\section*{Contrast penalty of a cross quadrupole for one line direction}

\subsection*{Model and dimensionless groups}

A thin binary mask carries lines along $y$ with pitch $p$ and clear fraction $w$; lengths are referred to the wafer. With a space centred at $x=0$ and $\varphi=2\pi x/p$, its amplitude transmission is $\sum_m a_m e^{im\varphi}$, where
\begin{equation}
a_0=w,\qquad a_m=\frac{\sin\pi m w}{\pi m},\qquad r\equiv\frac{a_1}{a_0}=\frac{\sin\pi w}{\pi w}.
\end{equation}
We assume scalar fields of vacuum wavelength $\lambda$, an aberration-free lens of numerical aperture $\mathrm{NA}$, and mutually incoherent source points. In pupil coordinates, order $m$ of the source point $(\sigma_x,\sigma_y)$ lies at $(\sigma_x+mg,\sigma_y)$ and passes if it is inside the unit circle, with
\begin{equation}
g=\frac{\lambda}{p\,\mathrm{NA}}.
\end{equation}
Four poles sit at $(\pm g/2,0)$ and $(0,\pm g/2)$ and move with $g$. The $x$ pair carries a fraction $f$ of the source power: $f=1/2$ is the cross quadrupole (Q), and $f=1$ the dipole (D). Until stated otherwise, the poles are points and the image is in focus. The intensity $I$ is 1 for a clear mask, and the contrast is
\begin{equation}
C=\frac{I(0)-I(p/2)}{I(0)+I(p/2)}.
\end{equation}
Since $\lambda$, $p$ and $\mathrm{NA}$ enter through $g$, the contrast depends on $g$, $w$, $f$ and the pole radius $\rho$ in pupil units. Defocus $z$ and polarisation add $z/p$ and the beam angle $\theta$ in the immersion medium of index $n$, with $\sin\theta=\lambda/(2np)$.

\subsection*{The two-beam window}

The pole $(g/2,0)$ sends orders $0$ and $-1$ to a distance $g/2$ from the pupil centre, and the next orders to $3g/2$. The pole $(0,g/2)$ sends order $0$ to $g/2$ and orders $\pm1$ to $\sqrt5\,g/2$. The opposite poles are mirror images. In the window
\begin{equation}\label{eq:window}
2/\sqrt5<g<2
\end{equation}
each $x$ pole therefore delivers two beams and each $y$ pole one:
\begin{equation}
I=f\,|a_0+a_1e^{-i\varphi}|^2+(1-f)a_0^2=a_0^2+fa_1^2+2fa_0a_1\cos\varphi .
\end{equation}
Hence
\begin{equation}\label{eq:C}
C=\frac{2fr}{1+fr^2},\qquad C_Q=\frac{a_0a_1}{a_0^2+a_1^2/2},\qquad C_D=\frac{2a_0a_1}{a_0^2+a_1^2},
\end{equation}
and the quadrupole keeps the fraction
\begin{equation}\label{eq:P}
P=\frac{C_Q}{C_D}=\frac{1+r^2}{2+r^2}
\end{equation}
of the dipole contrast. Half the source power makes no fringes. Nevertheless $P$ exceeds $1/2$: it equals the share of the mean image intensity supplied by the $x$ poles, which transmit an extra order.

\subsection*{Pitch}

Inside the window, $C$ is independent of $g$. For $g>2$, two orders cannot both fit in the pupil, and no fringes form.

For $2/3<g<2/\sqrt5$, the $x$ poles still deliver two beams, but the $y$ poles deliver three, with intensity $(a_0+2a_1\cos\varphi)^2$. Averaging the two images gives
\begin{equation}
C_Q=\frac{6r}{2+5r^2}.
\end{equation}
For equal lines and spaces ($w=1/2$) this is 0.949, above the dipole's 0.906, so this mask has no penalty for $2/3<g<2/\sqrt5$.

For $g\to0$ and $w=1/2$, the full Fourier series vanishes at the line centre, so the amplitude there is minus the two omitted tails. Each tail alternates in sign, starts at $|m|\approx1/g$, and sums at leading order to half its first term, $g/(2\pi)$ in magnitude. The tails add for a $y$ pole. For an $x$ pole their cutoffs differ by one order, and they add or cancel according to parity. With $1-C\approx2I(p/2)$, the deficit $1-C_Q$ thus alternates between $2g^2/\pi^2$ and $g^2/\pi^2$.

The remaining sections assume the window \eqref{eq:window}.

\subsection*{Clear fraction}

As $w$ grows from 0 to 1, $r$ falls from 1 to 0, so $1/2<P<2/3$. For narrow spaces, $r\approx1-\pi^2w^2/6$ and
\begin{equation}
C_Q\approx\frac23-\frac{\pi^2w^2}{27},\qquad C_D\approx1-\frac{\pi^4w^4}{72},\qquad P\approx\frac23-\frac{\pi^2w^2}{27}.
\end{equation}
Approaching $C_Q=2/3$ costs light, since the mean intensity falls as $3w^2/2$. For narrow lines, $u=1-w\ll1$, we have $r\approx u+u^2$ and
\begin{equation}
C_Q\approx u+u^2,\qquad C_D\approx2(u+u^2),\qquad P\approx\frac12+\frac{u^2}{4}.
\end{equation}
We place the crossover where $P$ is midway between its limits, $P=7/12$. This gives $r^2=2/5$, or $w=0.503$.

If $r$ is instead treated as a free positive parameter, the inequality $1+fr^2\ge2\sqrt f\,r$ gives $C\le\sqrt f$. The quadrupole peaks at $1/\sqrt2$ for $r=\sqrt2$, outside the binary range. For $r\gg1$, $P\approx1-1/r^2$, but $C_Q\approx2/r-4/r^3$: the penalty vanishes together with the contrast.

Compared with the dipole, the cross quadrupole gives less contrast at every clear fraction of a binary mask, as the plot of $C_D$, $C_Q$ and their ratio $P$ shows for scalar fields and point poles, in focus and inside the two-beam window. For narrow spaces the contrasts level off at 1 and $2/3$, and for narrow lines both fall to zero. Their ratio changes much less, falling from $2/3$ to $1/2$ and passing the midpoint at the marked crossover, $w=0.503$.

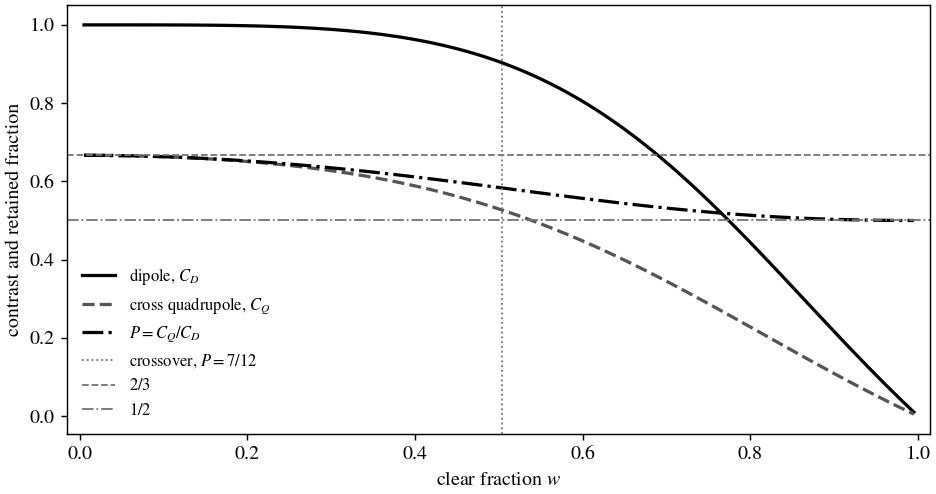

\subsection*{Power split}

Expanding \eqref{eq:C} at the two ends gives
\begin{equation}
C\approx2fr\,(1-fr^2)\quad(f\ll1),\qquad C\approx C_D\left(1-\frac{1-f}{1+r^2}\right)\quad(1-f\ll1).
\end{equation}
The crossover from linear growth to saturation, $fr^2=1$, is out of reach of a binary mask because $r<1$. The same lines rotated to lie along $x$ see $1-f$ in place of $f$. Since $C$ increases with $f$, the lower of the two contrasts is largest at $f=1/2$.

\subsection*{Pole radius}

Let each pole be a uniform disc. All its points transmit the same orders as its centre while
\begin{equation}
\rho<\rho_c=\min\left(1-\frac g2,\ \frac{\sqrt5\,g}{2}-1\right),
\end{equation}
so in this range \eqref{eq:C} needs no correction. The two bounds cross at $g=\sqrt5-1$.

For larger $g$, a small excess $\delta=\rho-\rho_c$ pushes a fraction $\epsilon$ of each transmitted order out of the pupil. To leading order, the lost sliver has depth $\delta-g\eta^2/(4\rho_c)$ at a distance $\eta$ along the rim. Integrating and dividing by the disc area gives
\begin{equation}
\epsilon\approx\frac{8}{3\pi\sqrt g}\left(\frac{\delta}{\rho_c}\right)^{3/2}.
\end{equation}
An $x$ pole loses its two orders on opposite edges. The modulation therefore scales by $1-2\epsilon$ and the mean intensity by $1-\epsilon$, which multiplies $C$ by $(1-2\epsilon)/(1-\epsilon)\approx1-\epsilon$.

\subsection*{Defocus and polarisation}

A beam at pupil distance $s$ gains the phase $(2\pi z/\lambda)\sqrt{n^2-\mathrm{NA}^2s^2}$. Both beams of a point $x$ pole have $s=g/2$, so its image is independent of $z$. For discs with $\rho<\rho_c$, a source point displaced by $\xi$ along $x$ gives the beams a relative phase $v\xi/\rho$, to first order in the displacement. Averaging this linearised phase over the disc multiplies $C$ by
\begin{equation}
F(v)=\frac{2J_1(v)}{v},\qquad v=\frac{2\pi\,\mathrm{NA}\,\rho z}{np\cos\theta},
\end{equation}
where $J_1$ is the Bessel function. For small $v$, $F\approx1-v^2/8$. The fringes first reverse at $v=3.83$, and for large $v$ the envelope of $F$ is $\sqrt{8/\pi}\,v^{-3/2}$.

For vector fields, take point poles, $I=|\mathbf E|^2$ in the immersion medium, and equal transmission of both polarisations. The two beams of an $x$ pole have parallel fields when polarised normal to their plane of incidence (TE). When polarised in that plane (TM), their unit field vectors have scalar product $\cos2\theta$. An incoherent TM fraction $q$ thus multiplies $C$ by
\begin{equation}
1-q+q\cos2\theta=1-\frac{q\lambda^2}{2n^2p^2}.
\end{equation}
The loss falls as $p^{-2}$, and for $q=1$ the fringes reverse below $p=\lambda/(\sqrt2\,n)$.

The clipping, defocus and polarisation factors are each independent of $f$, so each cancels from the ratio \eqref{eq:P}.

\subsection*{Numbers for ArF immersion}

Take $\lambda=193$~nm, $\mathrm{NA}=1.35$, $p=100$~nm and $w=1/2$. Then $g=1.43$ and the poles sit at $\sigma=0.715$. The pitch lies inside the window, which runs from 71.5~nm to 160~nm. Clipping at the pupil rim sets $\rho_c=0.285$.

For the defocus and polarisation entries we assume a model with $n=1.44$, $\rho=0.1$ and $z=100$~nm. In this model the linearised phase first reverses the fringes at a defocus of 483~nm, and TM fringes reverse below a pitch of 94.8~nm. Each row below changes the scalar, in-focus, point-pole case as indicated.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $C_D$ & $C_Q$ & $P$\\
\hline
$w=1/2$, scalar or TE & 0.906 & 0.529 & 0.584\\
$w=1/4$ & 0.995 & 0.641 & 0.644\\
$w=3/4$ & 0.551 & 0.287 & 0.522\\
Discs, defocused & 0.837 & 0.489 & 0.584\\
Unpolarised, $q=1/2$ & 0.499 & 0.292 & 0.584\\
TM, $q=1$ & 0.092 & 0.054 & 0.584\\
\hline
\end{tabular}
\end{center}

For equal lines and spaces at this pitch, serving both line directions with one cross quadrupole lowers the scalar contrast from 0.91 to 0.53.